# Pinch-off voltage of a cylindrical junctionless nanowire: a wrong attempt and its correction

## 1. Model and conventions

An n-type wire has radius $R$, donor density $N$ and permittivity $\varepsilon_s$. It is surrounded by a coaxial oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. A metal gate covers the oxide at radius $b=R+t_{ox}$. Permittivities are absolute, $q>0$ is the elementary charge, and

$$x=\frac{t_{ox}}{R}.$$

The radial field $E=-d\phi/dr$ counts positive outward.

Premises:

1. The wire is long and cylindrically symmetric, so the potential $\phi$ depends on $r$ alone. Electrostatics is classical, with a constant permittivity in each layer.
2. The donors are fully ionised and form a uniform continuous charge. There are no holes.
3. Depletion approximation: the electron density is $N$ in a neutral core $r<a$ and zero in the shell $a<r<R$. The core is connected to the grounded source and drain and defines $\phi=0$.
4. The oxide and its interface with the wire carry no charge.
5. The flat-band voltage $V_{FB}$ is the gate voltage at which the field vanishes everywhere. At gate voltage $V_G$ the outer face of the oxide is at $\phi(b)=V_G-V_{FB}$.

The pinch-off voltage $V_T$ is the gate voltage at which the core closes, $a\to0$. The axis is then still at $\phi=0$, so

$$V_T=V_{FB}-V_s-V_{ox}, \tag{1}$$

where $V_s=\phi(0)-\phi(R)$ and $V_{ox}=\phi(R)-\phi(b)$ are the drops across semiconductor and oxide at pinch-off.

**Example.** A silicon wire has $R$ = 5 nm, $N$ = 2 × 10¹⁹ cm⁻³ and $t_{ox}$ = 2 nm, so $x$ = 0.40. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The oxide stands for silicon dioxide and is given an assumed relative permittivity of 3.9; the numerical results are those of this model. Pinch-off voltages are quoted relative to $V_{FB}$.

## 2. A wrong attempt

**The following attempt is wrong, and so is its answer.** A tilde marks each quantity that carries the fault.

**Line A: charge.** The fully depleted wire holds a charge $\lambda$ per unit length, or $Q_s$ per unit of wire surface:

$$\lambda=qN\pi R^2,\qquad Q_s=\frac{\lambda}{2\pi R}=\frac{qNR}{2}.$$

**Line B: silicon.** Gauss's law on a cylinder of radius $r<R$ reads $2\pi r\,\varepsilon_sE=qN\pi r^2$. Hence

$$E=\frac{qNr}{2\varepsilon_s},\qquad V_s=\int_0^R E\,dr=\frac{qNR^2}{4\varepsilon_s}.$$

**Line C: oxide.** Continuity of the normal displacement gives the field just outside the wire, $E_R=Q_s/\varepsilon_{ox}$. Treat the oxide as a parallel-plate capacitor with $C_{pl}=\varepsilon_{ox}/t_{ox}$ per unit area, so that the field keeps the value $E_R$ up to the gate:

$$\tilde V_{ox}=E_Rt_{ox}=\frac{Q_s}{C_{pl}}=\frac{qNR\,t_{ox}}{2\varepsilon_{ox}}.$$

**Line D: sum.** Insert both drops in (1):

$$\tilde V_T=V_{FB}-\frac{qNR^2}{4\varepsilon_s}-\frac{qNR\,t_{ox}}{2\varepsilon_{ox}}\qquad\text{(wrong)}. \tag{2}$$

In the example $V_s$ = 0.193 V and $\tilde V_{ox}$ = 0.464 V. The wrong answer is $\tilde V_T-V_{FB}$ = −0.657 V.

Equation (2) has the dimension of a voltage, lies below $V_{FB}$ as required to expel electrons, and tends to $V_{FB}$ as $N\to0$. These three checks do not expose it.

## 3. Symptom: the charges do not balance

The field vanishes inside the gate metal. Gauss's law on a cylinder drawn within the metal therefore requires zero enclosed charge. With an uncharged oxide, the gate must carry $-\lambda$ per unit length.

Now compute the gate charge from the attempt's own field. The inner face of the gate has the surface charge density $-\varepsilon_{ox}E(b)$ and the area $2\pi b$ per unit length. With $E(b)=E_R$,

$$\tilde\lambda_G=-2\pi b\,\varepsilon_{ox}E_R=-\lambda\,\frac{b}{R}=-\lambda(1+x). \tag{3}$$

In the example the wire holds 1.57 positive elementary charges per nanometre, while the gate holds 2.20 negative ones. The gate charge is 40 % too large in magnitude. More flux arrives at the gate than leaves the wire.

The energy shows the same defect. An uncharged dielectric between two equipotentials, crossed by the displacement flux $\lambda$ per unit length, stores $\lambda V_{ox}/2$ per unit length. Integrating the attempt's energy density gives instead

$$\int_R^b\frac{\varepsilon_{ox}E_R^2}{2}\,2\pi r\,dr=\frac{\lambda\tilde V_{ox}}{2}\left(1+\frac{x}{2}\right). \tag{4}$$

Both mismatches are set by $x$ and contain no $\varepsilon_s$. They point to the geometry of the oxide.

## 4. The line at fault

Lines A and B use cylindrical geometry correctly, and line D is the sum (1). The fault is in **line C**. Its starting value $E_R$ is right; the step to $C_{pl}=\varepsilon_{ox}/t_{ox}$, which holds the field constant across the oxide, is wrong.

Between parallel plates the flux crosses a constant area. Around a wire the area grows in proportion to $r$, so a conserved flux requires a field proportional to $1/r$.

A constant radial field has a nonzero divergence. To sustain it the oxide would need the charge density

$$\tilde\rho(r)=\frac{\varepsilon_{ox}}{r}\frac{d}{dr}\left(rE_R\right)=\frac{qNR}{2r},\qquad \int_R^b\tilde\rho\,2\pi r\,dr=\lambda x. \tag{5}$$

Line C thus inserts a fictitious positive charge, contrary to premise 4. Its total, $\lambda x$ per unit length, is the charge that the surplus in (3) compensates.

## 5. Correct derivation

Keep a neutral core of radius $a$ and let it close at the end.

**Step 1: depleted shell.** For $a<r<R$, Poisson's equation is

$$\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=-\frac{qN}{\varepsilon_s},$$

with $\phi(a)=0$ and $E(a)=0$. Two integrations give

$$E(r)=\frac{qN}{2\varepsilon_s}\,\frac{r^2-a^2}{r},\qquad
\phi(r)=-\frac{qN}{4\varepsilon_s}\left[r^2-a^2-2a^2\ln\frac ra\right]. \tag{6}$$

**Step 2: oxide.** Every cylinder with $R<r<b$ encloses the same charge per unit length, $\lambda_a=qN\pi(R^2-a^2)$. Therefore

$$E(r)=\frac{\lambda_a}{2\pi\varepsilon_{ox}r},\qquad
\phi(R)-\phi(b)=\frac{\lambda_a}{2\pi\varepsilon_{ox}}\ln(1+x). \tag{7}$$

**Step 3: capacitance.** Divide the charge per unit of wire surface, $\lambda_a/(2\pi R)$, by this drop:

$$C_{ox}=\frac{\varepsilon_{ox}}{R\ln(1+t_{ox}/R)}. \tag{8}$$

This capacitance refers to the area of the wire surface; per unit length it is $2\pi RC_{ox}$. It equals that of a planar oxide of thickness $t_{\rm eff}=R\ln(1+x)$.

**Step 4: gate voltage.** Add the two drops and use premise 5:

$$V_G(a)=V_{FB}-\frac{qN}{4\varepsilon_s}\left[R^2-a^2-2a^2\ln\frac Ra\right]-\frac{qN(R^2-a^2)}{2RC_{ox}}. \tag{9}$$

At $a=R$ this gives $V_G=V_{FB}$. For $0<a\le R$,

$$\frac{dV_G}{da}=qNa\left[\frac{\ln(R/a)}{\varepsilon_s}+\frac{1}{RC_{ox}}\right]>0,$$

so the core shrinks monotonically as the gate voltage is lowered.

**Step 5: pinch-off.** As $a\to0$, $a^2\ln(R/a)\to0$. Under premises 1 to 5, for any ratio $t_{ox}/R$,

$$\boxed{V_T=V_{FB}-\frac{qNR^2}{4\varepsilon_s}-\frac{qNR}{2C_{ox}},\qquad C_{ox}=\frac{\varepsilon_{ox}}{R\ln(1+t_{ox}/R)}} \tag{10}$$

The oxide drop is $V_{ox}=qNR^2\ln(1+x)/(2\varepsilon_{ox})$.

**Check of charge and energy.** At pinch-off (7) gives $E=E_RR/r$. In the example the oxide field falls from 0.232 V/nm at the wire to 0.166 V/nm at the gate. The gate charge is $-2\pi b\,\varepsilon_{ox}E(b)=-\lambda$. The oxide energy per unit length is $\lambda^2\ln(1+x)/(4\pi\varepsilon_{ox})=\lambda V_{ox}/2$. Both mismatches of Section 3 are gone.

**Check by superposition.** A thin donor shell at radius $r$ carries $2\pi qNr\,dr$ per unit length. It produces no field inside itself and a $1/r$ field outside. Summing the potential differences between axis and gate over all shells gives

$$V_{FB}-V_T=qN\int_0^R\left[\frac{\ln(R/r)}{\varepsilon_s}+\frac{\ln(1+x)}{\varepsilon_{ox}}\right]r\,dr
=\frac{qNR^2}{4\varepsilon_s}+\frac{qNR^2\ln(1+x)}{2\varepsilon_{ox}},$$

in agreement with (10).

## 6. Size of the error

### Sign and bound

Subtract (2) from (10). The silicon term cancels:

$$\delta\equiv V_T-\tilde V_T=\frac{qNR^2}{2\varepsilon_{ox}}\left[x-\ln(1+x)\right]
=\frac{qN}{2\varepsilon_{ox}}\int_0^{t_{ox}}\frac{Rs}{R+s}\,ds, \tag{11}$$

where $s=r-R$ is the distance from the wire surface. For $s>0$ the integrand is positive and smaller than $s$, so

$$0<\delta<\frac{qN\,t_{ox}^2}{4\varepsilon_{ox}}. \tag{12}$$

The planar capacitance puts the pinch-off voltage too far below flat band. The integrand also increases with $R$. At fixed $N$ and $t_{ox}$, a thicker wire therefore has a larger error in volts, and $\delta$ approaches the upper bound as $R\to\infty$.

The error is the potential of the fictitious charge (5). A shell of that charge at radius $r$ raises the wire above the gate by its charge per unit length times $\ln(b/r)/(2\pi\varepsilon_{ox})$, and the sum over shells is

$$\int_R^b\frac{\tilde\rho(r)}{\varepsilon_{ox}}\ln\frac br\;r\,dr=E_R\left[t_{ox}-R\ln(1+x)\right]=\delta .$$

### Relative error

The oxide drop is overestimated by the factor

$$\frac{\tilde V_{ox}}{V_{ox}}=\frac{C_{ox}}{C_{pl}}=\frac{x}{\ln(1+x)}=1+\frac x2-\frac{x^2}{12}+O(x^3). \tag{13}$$

Its reciprocal equals $\int_0^1du/(1+xu)$, which decreases with $x$. The factor thus rises monotonically from its planar limit of 1. Keeping the overestimate below 5 % requires $x$ < 0.102, or $t_{ox}$ < 0.508 nm at the radius of the example.

Relative to the whole offset from flat band, the error is

$$\frac{\delta}{V_{FB}-V_T}=\frac{x-\ln(1+x)}{\ln(1+x)+\varepsilon_{ox}/(2\varepsilon_s)}. \tag{14}$$

### Numbers for the example

| Quantity | Planar oxide (wrong) | Coaxial oxide (correct) |
|---|---|---|
| Equivalent planar thickness (nm) | 2.00 | 1.68 |
| Capacitance per wire surface (µF/cm²) | 1.73 | 2.05 |
| Silicon drop (V) | 0.193 | 0.193 |
| Oxide drop (V) | 0.464 | 0.390 |
| Pinch-off voltage minus $V_{FB}$ (V) | −0.657 | −0.584 |

The wrong pinch-off voltage is **too negative by 73.7 mV**, against the bound (12) of 92.8 mV. The oxide drop is overestimated by 18.9 % and the whole offset by 12.6 %.

At the same radius and doping, other oxide thicknesses give:

| $t_{ox}$ (nm) | $C_{ox}/C_{pl}$ | $\tilde V_T-V_{FB}$ (V), wrong | $V_T-V_{FB}$ (V) | $\delta$ (mV) |
|---|---|---|---|---|
| 0.5 | 1.05 | -0.309 | -0.304 | 5.44 |
| 1 | 1.10 | -0.425 | -0.405 | 20.5 |
| 2 | 1.19 | -0.657 | -0.584 | 73.7 |
| 5 | 1.44 | -1.353 | -0.997 | 356 |

### Consequences

**A closed wire appears open.** Put $C_{pl}$ in place of $C_{ox}$ in (9) and set $V_G$ to the correct $V_T$. Solving for $a$ gives a spurious neutral core of radius 1.24 nm. It holds the fraction $a^2/R^2$ = 6.2 % of the flat-band electrons at a voltage where the wire is fully depleted.

**The inferred doping is too low.** The offsets in (2) and (10) are both proportional to $N$. Reading the correct offset with (2) returns $N(V_{FB}-V_T)/(V_{FB}-\tilde V_T)$, which is 1.78 × 10¹⁹ cm⁻³ instead of 2 × 10¹⁹ cm⁻³.

**The sensitivity to oxide thickness is too high.** At fixed $R$, $N$ and $V_{FB}$,

$$\frac{\partial V_T}{\partial t_{ox}}=-\frac{E_R}{1+x},\qquad \frac{\partial\tilde V_T}{\partial t_{ox}}=-E_R .$$

In the example the magnitudes are 166 mV/nm and 232 mV/nm. To first order in a thickness fluctuation, the planar formula overstates the resulting spread of pinch-off voltages by the factor $1+x$ = 1.4, the same factor by which it overstates the gate charge in (3).

The wrong planar result (2) and the correct coaxial result (10) are compared in the figure as functions of $t_{ox}$, at fixed $R$ = 5 nm and $N$ = 2 × 10¹⁹ cm⁻³. As $t_{ox}\to0$ both offsets from flat band tend to $-V_s$ with the same slope $-E_R$, but the planar one keeps this slope while the coaxial one flattens, following $\ln(1+x)$. The gap between the curves is the error $\delta$, which grows from 73.7 mV in the example to 356 mV at $t_{ox}$ = 5 nm.

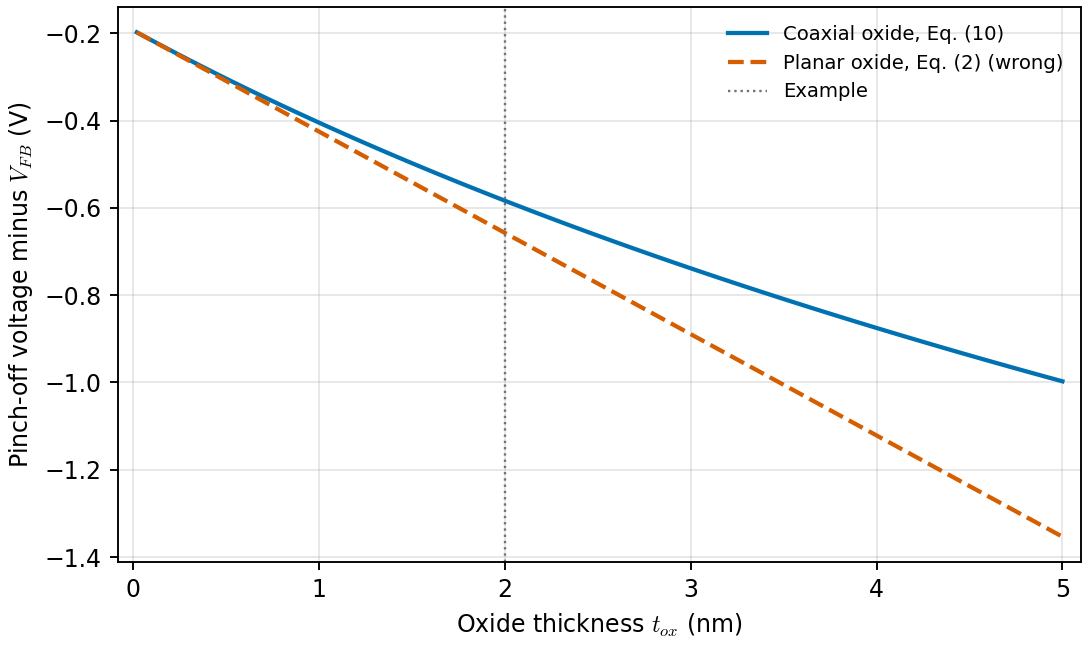

